# Pinning in a lithium doublet with six spin orbitals

## Conventions

I take a normalised pure state $\Psi$ of $N$ fermions in $d$ spin orbitals, with creation operators $f^\dagger_p$. Its one-particle density matrix $\gamma_{pq}=\langle\Psi|f_q^\dagger f_p|\Psi\rangle$ has trace $N$. The eigenvectors $\varphi_j$ of $\gamma$ are the natural orbitals, and the eigenvalues $\lambda_1\ge\dots\ge\lambda_d$ are the natural occupations. Numerical labels on operators and determinants refer to the natural orbitals in this order: $\hat n_j=f_j^\dagger f_j$ and $|ijk\rangle=f_i^\dagger f_j^\dagger f_k^\dagger|0\rangle$.

A generalised Pauli (Klyachko) constraint is an inequality

$$D=k_0+\sum_j k_j\lambda_j\ge0$$

that holds for every such pure state, with real coefficients fixed by $N$ and $d$. I call a state pinned if $D=0$. From the natural orbitals of $\Psi$ I build the operator $\hat D=k_0+\sum_j k_j\hat n_j$, whose expectation value in $\Psi$ is $D$.

For $N=3$ and $d=6$ I use the Borland–Dennis theorem, by which every pure state obeys

$$\lambda_1+\lambda_6=\lambda_2+\lambda_5=\lambda_3+\lambda_4=1,\tag{1}$$

$$D=2-\lambda_1-\lambda_2-\lambda_4\ge0.\tag{2}$$

## The general statement

**Selection rule.** If $\Psi$ is pinned and its natural occupations are all different, then

$$\hat D\,\Psi=0.\tag{3}$$

To prove it I choose any $N$-fermion state $\Phi$ orthogonal to $\Psi$ and form $\Psi_t=(\Psi+t\Phi)/\|\Psi+t\Phi\|$ with real $t$. The norm has no term linear in $t$. The eigenvalues of $\gamma$ are simple, so they keep their order for small $|t|$, and first-order perturbation theory gives their shifts as the diagonal elements of the change in $\gamma$:

$$\lambda_j(t)=\lambda_j+2t\,\mathrm{Re}\langle\Phi|\hat n_j|\Psi\rangle+O(t^2).$$

With $D(0)=0$ and $\langle\Phi|\Psi\rangle=0$ this sums to

$$D(t)=2t\,\mathrm{Re}\langle\Phi|\hat D|\Psi\rangle+O(t^2).$$

The constraint holds for both signs of $t$, so the linear term vanishes. Replacing $\Phi$ by $i\Phi$ removes the imaginary part too. Thus $\hat D\Psi$ is orthogonal to every such $\Phi$ and is a multiple of $\Psi$. The multiple is $\langle\hat D\rangle=D=0$, which proves (3).

Each determinant of natural orbitals is an eigenvector of $\hat D$. By (3), a determinant with a nonzero eigenvalue has zero amplitude in $\Psi$.

Each equality in (1) is a saturated constraint, so the same proof gives $(\hat n_1+\hat n_6)\Psi=\Psi$ and the two analogous relations. A contributing determinant therefore holds one orbital from each of the pairs $(1,6)$, $(2,5)$ and $(3,4)$. This leaves eight determinants, on which $\hat D=2-\hat n_1-\hat n_2-\hat n_4$ has the following eigenvalues.

| Eigenvalue of $\hat D$ | Determinants |
|---|---|
| $-1$ | $\lvert124\rangle$ |
| $0$ | $\lvert123\rangle$, $\lvert145\rangle$, $\lvert246\rangle$ |
| $1$ | $\lvert135\rangle$, $\lvert236\rangle$, $\lvert456\rangle$ |
| $2$ | $\lvert356\rangle$ |

Both signs occur, so (3) says more than $\langle\hat D\rangle=0$. On the facet $D=0$ it leaves

$$\Psi=a\,|123\rangle+b\,|145\rangle+c\,|246\rangle.\tag{4}$$

The occupations of (4), in order, are $|a|^2+|b|^2$, $|a|^2+|c|^2$, $|a|^2$, $|b|^2+|c|^2$, $|b|^2$ and $|c|^2$. They decrease strictly if and only if $|a|^2>|b|^2+|c|^2$ and $|b|>|c|>0$. A model that shows (4) with distinct occupations therefore needs all three determinants, and I build one whose state space has dimension three.

## The model

I use atomic units and the nonrelativistic Hamiltonian of three electrons around a fixed point nucleus of charge $Z$ = 3:

$$H=\sum_i\left(-\tfrac12\nabla_i^2-\frac{Z}{r_i}\right)+\sum_{i<j}\frac1{r_{ij}}.$$

As spatial orbitals I assume the unscreened hydrogenic functions $A=1s$, $B=2s$ and $C=2p_z$, which with spin give six spin orbitals. With $\rho=Zr$ they are $Z^{3/2}P_X(\rho)Y_{l0}/\rho$, where

$$P_A=2\rho e^{-\rho},\qquad P_B=\frac{\rho(2-\rho)}{\sqrt8}e^{-\rho/2},\qquad P_C=\frac{\rho^2}{\sqrt{24}}e^{-\rho/2}.$$

Their one-electron energies are $-Z^2/2$, $-Z^2/8$ and $-Z^2/8$. Without repulsion, the level $-3Z^2/4$ contains the even configurations $AB^2$ and $AC^2$ and the odd configuration $ABC$. I keep the odd one with spin projection $M_S=1/2$, and name each determinant after the orbital that carries the down spin:

$$|A\rangle=f^\dagger_{A\downarrow}f^\dagger_{B\uparrow}f^\dagger_{C\uparrow}|0\rangle,\quad |B\rangle=f^\dagger_{A\uparrow}f^\dagger_{B\downarrow}f^\dagger_{C\uparrow}|0\rangle,\quad |C\rangle=f^\dagger_{A\uparrow}f^\dagger_{B\uparrow}f^\dagger_{C\downarrow}|0\rangle.$$

The model is $H$ projected onto these three determinants, which is first-order degenerate perturbation theory in the repulsion within the six spin orbitals. All numbers below belong to this model of the $1s\,2s\,2p$ configuration of lithium.

A general state is $\Psi=x_A|A\rangle+x_B|B\rangle+x_C|C\rangle$. The spin-raising operator sends each of the three determinants to $|U\rangle=f^\dagger_{A\uparrow}f^\dagger_{B\uparrow}f^\dagger_{C\uparrow}|0\rangle$ with a plus sign. The state is a doublet when this operator annihilates it, that is, when

$$x_A+x_B+x_C=0.\tag{5}$$

### Matrix elements

Two kinds of repulsion term preserve the single occupation of each spatial orbital. The direct term of a pair $XY$ contributes the Coulomb integral $J_{XY}$. The exchange term is

$$K_{XY}\sum_{\sigma\sigma'}f^\dagger_{X\sigma}f^\dagger_{Y\sigma'}f_{X\sigma'}f_{Y\sigma}=-K_{XY}\sum_{\sigma\sigma'}f^\dagger_{X\sigma}f_{X\sigma'}\,f^\dagger_{Y\sigma'}f_{Y\sigma},$$

and the last sum interchanges the spins in $X$ and $Y$. In the basis $|A\rangle,|B\rangle,|C\rangle$ I obtain

$$H=E_c-\begin{pmatrix}K_{BC}&K_{AB}&K_{AC}\\K_{AB}&K_{AC}&K_{BC}\\K_{AC}&K_{BC}&K_{AB}\end{pmatrix},\qquad E_c=-\tfrac34Z^2+J_{AB}+J_{AC}+J_{BC}.\tag{6}$$

The multipole expansion of $1/r_{12}$ reduces the integrals to the radial forms

$$R^k[u,v]=\int_0^\infty\!\!\int_0^\infty u(\rho)\,v(\rho')\,\frac{\rho_<^k}{\rho_>^{k+1}}\,d\rho\,d\rho',$$

where $\rho_<$ and $\rho_>$ are the smaller and the larger radius. Every pair contains an $s$ orbital, so $J_{XY}=ZR^0[P_X^2,P_Y^2]$. The exchange integrals are $K_{AB}=ZR^0[P_AP_B,P_AP_B]$ and $K_{XC}=\tfrac13ZR^1[P_XP_C,P_XP_C]$ for $X=A,B$, the factor $1/3$ being the angular integral. Splitting each domain at $\rho=\rho'$ leaves terms of the form

$$\int_0^\infty d\rho\,\rho^me^{-\mu\rho}\int_\rho^\infty d\rho'\,\rho'^{\,n}e^{-\nu\rho'}=\frac{n!}{\nu^{n+1}}\sum_{l=0}^n\frac{\nu^l\,(m+l)!}{l!\,(\mu+\nu)^{m+l+1}}.$$

For instance, $K_{AC}$ is $Z/9$ times this expression at $m=4$, $n=1$ and $\mu=\nu=3/2$. Collecting the terms for all pairs gives the table, with numerical values in hartree.

| Pair | $J$ | Value | $K$ | Value |
|---|---|---|---|---|
| $AB$ | $17Z/3^4$ | 0.62963 | $16Z/3^6$ | 0.06584 |
| $AC$ | $59Z/3^5$ | 0.72840 | $112Z/3^8$ | 0.05121 |
| $BC$ | $83Z/2^9$ | 0.48633 | $15Z/2^9$ | 0.08789 |

### Solution

All rows of the matrix in (6) have the same sum. Hence $(1,1,1)/\sqrt3$ is an eigenvector, the quartet, with energy $E_Q=E_c-K_{AB}-K_{AC}-K_{BC}$. The doublet plane (5) is spanned by $(2,-1,-1)/\sqrt6$ and $(0,1,-1)/\sqrt2$, and in this basis

$$H=E_c-\begin{pmatrix}\Delta&\Gamma\\\Gamma&-\Delta\end{pmatrix},\qquad \Delta=K_{BC}-\frac{K_{AB}+K_{AC}}2,\qquad \Gamma=\frac{\sqrt3}2(K_{AB}-K_{AC}).$$

I set $W=\sqrt{\Delta^2+\Gamma^2}$ and define $\theta$ by $\Delta=W\cos2\theta$ and $\Gamma=W\sin2\theta$. The doublet energies are $E_\pm=E_c\pm W$. The lower doublet $\Psi_-$ has components $(\cos\theta,\sin\theta)$ in the plane, so its determinant amplitudes are

$$x_A=\sqrt{\tfrac23}\cos\theta,\qquad x_B=\sqrt{\tfrac23}\cos\!\left(\theta-\tfrac{2\pi}3\right),\qquad x_C=\sqrt{\tfrac23}\cos\!\left(\theta+\tfrac{2\pi}3\right).\tag{7}$$

The upper doublet $\Psi_+$ follows from (7) with $\theta+\pi/2$ in place of $\theta$. Every exchange integral is proportional to $Z$, so $\theta$ is independent of $Z$.

The integrals give $E_c$ = -4.9056 hartree, $E_Q$ = -5.1106 hartree, $W$ = 0.0320 hartree and $\theta$ = 11.67°. The doublets are separated by $2W$ = 1.74 eV.

| State | Energy (hartree) | $x_A$ | $x_B$ | $x_C$ |
|---|---|---|---|---|
| $\Psi_-$ | -4.9376 | 0.7996 | -0.2568 | -0.5429 |
| $\Psi_+$ | -4.8737 | -0.1652 | 0.7751 | -0.6099 |

## Occupations of the model states

Any two of $|A\rangle,|B\rangle,|C\rangle$ differ in two spin orbitals, so no one-body operator connects them. The matrix $\gamma$ is therefore diagonal in the six original spin orbitals. With the weights $w_X=|x_X|^2$, the orbital $X{\downarrow}$ has occupation $w_X$ and $X{\uparrow}$ has occupation $1-w_X$.

I sort the weights as $w_1\ge w_2\ge w_3$, with $w_1+w_2+w_3=1$. The ordered occupations are then

$$\lambda=(1-w_3,\;1-w_2,\;w_1,\;1-w_1,\;w_2,\;w_3)\quad\text{for }w_1\ge\tfrac12,\tag{8}$$

$$\lambda=(1-w_3,\;1-w_2,\;1-w_1,\;w_1,\;w_2,\;w_3)\quad\text{for }w_1\le\tfrac12.\tag{9}$$

Both lists satisfy (1). Inserting them in (2) gives

$$D=\max(0,\;1-2w_1).\tag{10}$$

The amplitudes (7) are real and sum to zero. Two of them therefore share a sign, with zero counted as either sign, and the magnitude of the third is the sum of their magnitudes. Squaring $\sqrt{w_1}=\sqrt{w_2}+\sqrt{w_3}$ and using the normalisation, I find

$$2w_1-1=2\sqrt{w_2w_3}\ge0.$$

Every doublet of the model with real amplitudes is thus pinned, whatever the values of the exchange integrals. For the two eigenstates, (8) gives these natural orbitals and occupations.

| $j$ | $\varphi_j$ in $\Psi_-$ | $\lambda_j$ | $\varphi_j$ in $\Psi_+$ | $\lambda_j$ |
|---|---|---|---|---|
| 1 | $2s{\uparrow}$ | 0.9341 | $1s{\uparrow}$ | 0.9727 |
| 2 | $2p_z{\uparrow}$ | 0.7053 | $2p_z{\uparrow}$ | 0.6280 |
| 3 | $1s{\downarrow}$ | 0.6394 | $2s{\downarrow}$ | 0.6007 |
| 4 | $1s{\uparrow}$ | 0.3606 | $2s{\uparrow}$ | 0.3993 |
| 5 | $2p_z{\downarrow}$ | 0.2947 | $2p_z{\downarrow}$ | 0.3720 |
| 6 | $2s{\downarrow}$ | 0.0659 | $1s{\downarrow}$ | 0.0273 |

In each state the six occupations are distinct, so both premises of the selection rule hold.

## Comparison with the selection rule

I now rewrite the solutions in natural labels, without using (3). For $\Psi_-$, reordering the creation operators gives $|123\rangle=|A\rangle$, $|145\rangle=-|C\rangle$ and $|246\rangle=|B\rangle$. For $\Psi_+$ it gives $|123\rangle=-|B\rangle$, $|145\rangle=|C\rangle$ and $|246\rangle=-|A\rangle$. Both eigenstates have the form (4), with the following coefficients.

| State | $(a,b,c)$ | $a$ | $b$ | $c$ |
|---|---|---|---|---|
| $\Psi_-$ | $(x_A,-x_C,x_B)$ | 0.7996 | 0.5429 | -0.2568 |
| $\Psi_+$ | $(-x_B,x_C,-x_A)$ | -0.7751 | -0.6099 | 0.1652 |

The operators of the general proof can be identified as well. Each of the pairs $(1,6)$, $(2,5)$ and $(3,4)$ consists of the two spin states of one spatial orbital. The operator form of (1) thus says that each spatial orbital is singly occupied, and the eight determinants that it allows are the eight states of three spins.

In both eigenstates the orbitals 1, 2 and 4 are the three up-spin orbitals. Since the number of up spins is $\hat N_\uparrow=3/2+\hat S_z$,

$$\hat D=2-\hat N_\uparrow=\tfrac12-\hat S_z.\tag{11}$$

The eigenvalues $-1,0,1,2$, with multiplicities $1,3,3,1$, correspond to $M_S=3/2,\,1/2,\,-1/2,\,-3/2$. For the two eigenstates, $\hat D\Psi=0$ is the statement $M_S=1/2$. The doublet condition with real amplitudes adds the relation $|a|=|b|+|c|$, which the selection rule does not impose.

## Stepping off the facet

The proof rests on the absence of a linear term in $D$ when the state is varied. I check this along the one direction among the eight determinants in which the expectation value of the unperturbed $\hat D$ becomes negative, that of $|U\rangle=\pm|124\rangle$. For either eigenstate $\Psi$ and real $\varepsilon$, I take

$$\Psi_\varepsilon=\frac{\Psi+\varepsilon|U\rangle}{\sqrt{1+\varepsilon^2}}.$$

The operator (11) has expectation value $-\varepsilon^2/(1+\varepsilon^2)$ in this state. To find $D$ itself I need the new occupations. Each spatial orbital is still singly occupied, so $\gamma$ splits into three spin blocks,

$$\gamma^{(X)}=\frac1{1+\varepsilon^2}\begin{pmatrix}1-w_X+\varepsilon^2&\varepsilon x_X\\\varepsilon x_X&w_X\end{pmatrix}.$$

Each block has trace 1 and determinant $w_X(1-w_X)/(1+\varepsilon^2)^2$. Numbering the blocks like the sorted weights and writing $\delta_i=1-2w_i$, I get the eigenvalues $(1\pm g_i)/2$ with

$$g_i=\sqrt{1-\frac{1-\delta_i^2}{(1+\varepsilon^2)^2}}.$$

Here $\delta_1<0<\delta_2<\delta_3$ and $\delta_1+\delta_2=2w_3>0$, so $g_1<g_2<g_3$ for every $\varepsilon$. Then $\lambda_1=(1+g_3)/2$, $\lambda_2=(1+g_2)/2$ and $\lambda_4=(1-g_1)/2$, which gives

$$D(\varepsilon)=\tfrac12(1+g_1-g_2-g_3).\tag{12}$$

I expand $g_i=|\delta_i|+\varepsilon^2(1/|\delta_i|-|\delta_i|)+O(\varepsilon^4)$ and use $\sum_i\delta_i=1$:

$$D(\varepsilon)=\frac{\varepsilon^2}2\left(1-\sum_i\frac1{\delta_i}\right)+O(\varepsilon^4).$$

For a real normalised doublet, (5) gives $x_Ax_B+x_Ax_C+x_Bx_C=-1/2$. Squaring this and using (5) again gives $\sum_{i<j}w_iw_j=1/4$. It follows that $\sum_{i<j}\delta_i\delta_j=3-4+1=0$, and division by $\delta_1\delta_2\delta_3$ shows that $\sum_i1/\delta_i=0$. Hence

$$D(\varepsilon)=\tfrac12\varepsilon^2+O(\varepsilon^4).$$

The linear term is absent, as the proof requires. At second order the diagonal elements of $\gamma$ contribute $-\varepsilon^2$ and the off-diagonal elements contribute $+3\varepsilon^2/2$, so the constraint is respected. For $\Psi_-$ at $\varepsilon$ = 0.1, equation (12) gives $D$ = 0.00430, the quadratic term is 0.00500, and the expectation value of (11) is −0.00990.

## Removing each premise

### Without saturation

To leave the facet while staying a doublet, I take the complex superposition

$$\Psi_\chi=\cos\chi\,\Psi_-+i\sin\chi\,\Psi_+,\qquad 0\le\chi<\pi/4.$$

The factor $i$ removes the cross terms from the weights. By (7), the weights of a given determinant in $\Psi_-$ and $\Psi_+$ add up to $2/3$. With $x_X$ the amplitudes of $\Psi_-$, I therefore have

$$w_X(\chi)=\tfrac13+\left(x_X^2-\tfrac13\right)\cos2\chi.$$

The order of the weights is that of $\Psi_-$, and the largest is $w_A(\chi)=(1+\cos2\theta\cos2\chi)/3$. Equation (10) becomes

$$D=\max\!\left(0,\;\frac{1-2\cos2\theta\cos2\chi}3\right).$$

The state stays pinned up to the angle given by $\cos2\chi_c=1/(2\cos2\theta)$, which is $\chi_c$ = 28.5°. At $\chi=\pi/6$ it is unpinned, with $D$ = 0.0273.

Beyond $\chi_c$ the list (9) applies, so the labels 3 and 4 are interchanged. The three determinants of the state are now $|124\rangle$, $|135\rangle$ and $|236\rangle$, with eigenvalues $-1$, $1$ and $1$ of $\hat D$. None of the determinants in (4) appears, and $\|\hat D\Psi_\chi\|=1$ throughout $\chi_c<\chi<\pi/4$.

As $\chi$ approaches $\chi_c$ from above, $D$ tends to zero while this norm stays at 1. A small value of $D$ by itself therefore does not make the weight of the excluded determinants small. For $\chi_c\le\chi<\pi/4$ the list (9) gives $\lambda_3-\lambda_4=1-2w_1=D$, so the facet is reached at a point where two occupations coincide.

The angle $\chi$ runs over $0\le\chi<\pi/4$ in the figure, which shows $D$, $\|\hat D\Psi_\chi\|$ and the occupations $\lambda_3$ and $\lambda_4$ at the model's value $\theta$ = 11.67°. Both $D$ and the norm vanish until the two occupations meet at $1/2$, at $\chi_c$ = 28.5°. Beyond this angle $D$ rises continuously from zero, whereas the norm jumps to 1.

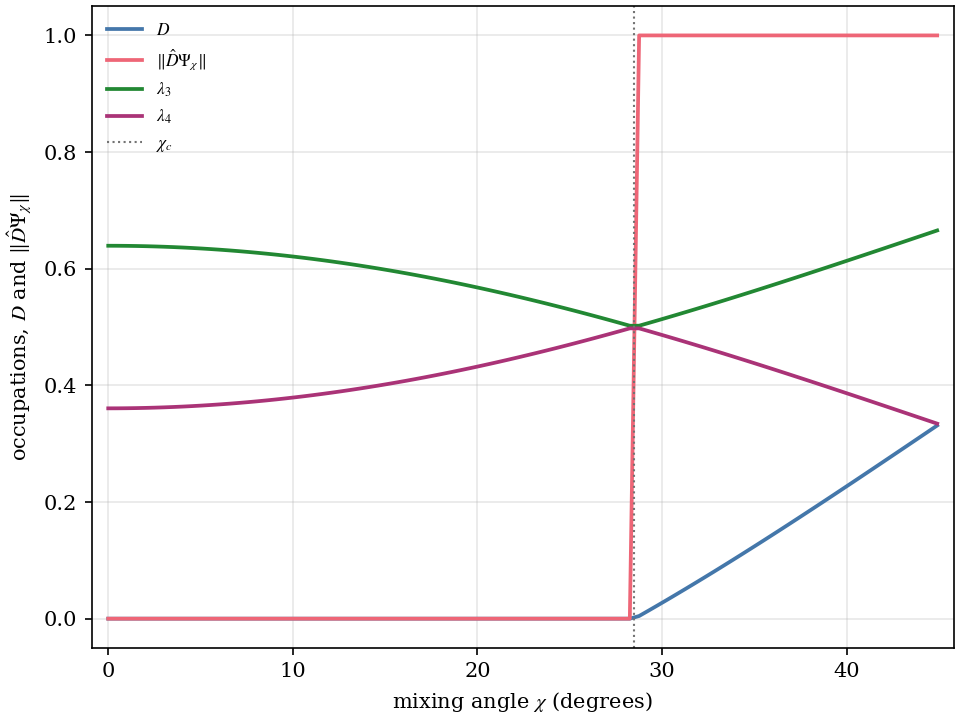

### Without distinct occupations

I now alter the model by setting $K_{AB}=K_{AC}<K_{BC}$, so that $\theta=0$. The upper doublet is $(|B\rangle-|C\rangle)/\sqrt2$, with occupations $(1,\tfrac12,\tfrac12,\tfrac12,\tfrac12,0)$ and $D=0$. With the labels used above for $\Psi_+$ it reads $-(|123\rangle+|145\rangle)/\sqrt2$.

Because $\lambda_3=\lambda_4$, the orbitals $\varphi_3'=\cos\eta\,\varphi_3+\sin\eta\,\varphi_4$ and $\varphi_4'=-\sin\eta\,\varphi_3+\cos\eta\,\varphi_4$ are natural orbitals for any angle $\eta$. In terms of them the same state is

$$\Psi_+=-\frac{\cos\eta}{\sqrt2}\big(|123'\rangle+|14'5\rangle\big)-\frac{\sin\eta}{\sqrt2}\big(|13'5\rangle-|124'\rangle\big).$$

The last two determinants have equal weights and the eigenvalues $1$ and $-1$ of the operator $\hat D'$ built from the new orbitals. Thus $\langle\hat D'\rangle=0$, whereas $\|\hat D'\Psi_+\|^2=\sin^2\eta$. With degenerate occupations, saturation does not imply (3) for an arbitrary choice of natural orbitals.

## Other doublets in the same rank

Finally I drop the restriction to one configuration and let $A,B,C$ be any three orthonormal spatial orbitals. I define the up-spin pair operators $\Pi_A=f^\dagger_{B\uparrow}f^\dagger_{C\uparrow}$, $\Pi_B=f^\dagger_{C\uparrow}f^\dagger_{A\uparrow}$ and $\Pi_C=f^\dagger_{A\uparrow}f^\dagger_{B\uparrow}$. Every three-electron state with $M_S=1/2$ is then

$$\Psi=\sum_{X,Y}T_{XY}\,f^\dagger_{Y\downarrow}\Pi_X|0\rangle,\qquad \sum_{X,Y}|T_{XY}|^2=1.$$

Spin raising gives $(\operatorname{tr}T)|U\rangle$, so the doublets are the traceless matrices $T$. The model solved above is the diagonal case.

A unitary change $V$ of the up-spin orbitals acts on the pair operators through the cofactor matrix $(\det V)V^*$. Up to an overall phase, any unitary transformation of the first index of $T$ can therefore be produced by changing the up-spin orbitals. An independent change of the down-spin orbitals transforms the second index. The singular value decomposition then makes $T$ diagonal, with singular values $s_1\ge s_2\ge s_3$.

The state again consists of three determinants that differ pairwise in two spin orbitals, so (8), (9) and (10) hold with $w_i=s_i^2$. For $s_1^2>1/2$ it is pinned, the orbitals 1, 2 and 4 carry spin up, and (11) and (4) follow. Its occupations are distinct if in addition $s_2>s_3>0$.

The largest singular value is at least as large as the modulus of any matrix element. Any doublet with $M_S=1/2$ in three spatial orbitals is therefore pinned as soon as one determinant has weight above $1/2$. This includes a lithium doublet in which the $1s^22s$ determinant has weight $|T_{CA}|^2>1/2$, whatever the third orbital. The argument uses no Hamiltonian: for these states, saturation and the three-determinant form follow from the three spatial orbitals, the fixed spin projection and the leading weight.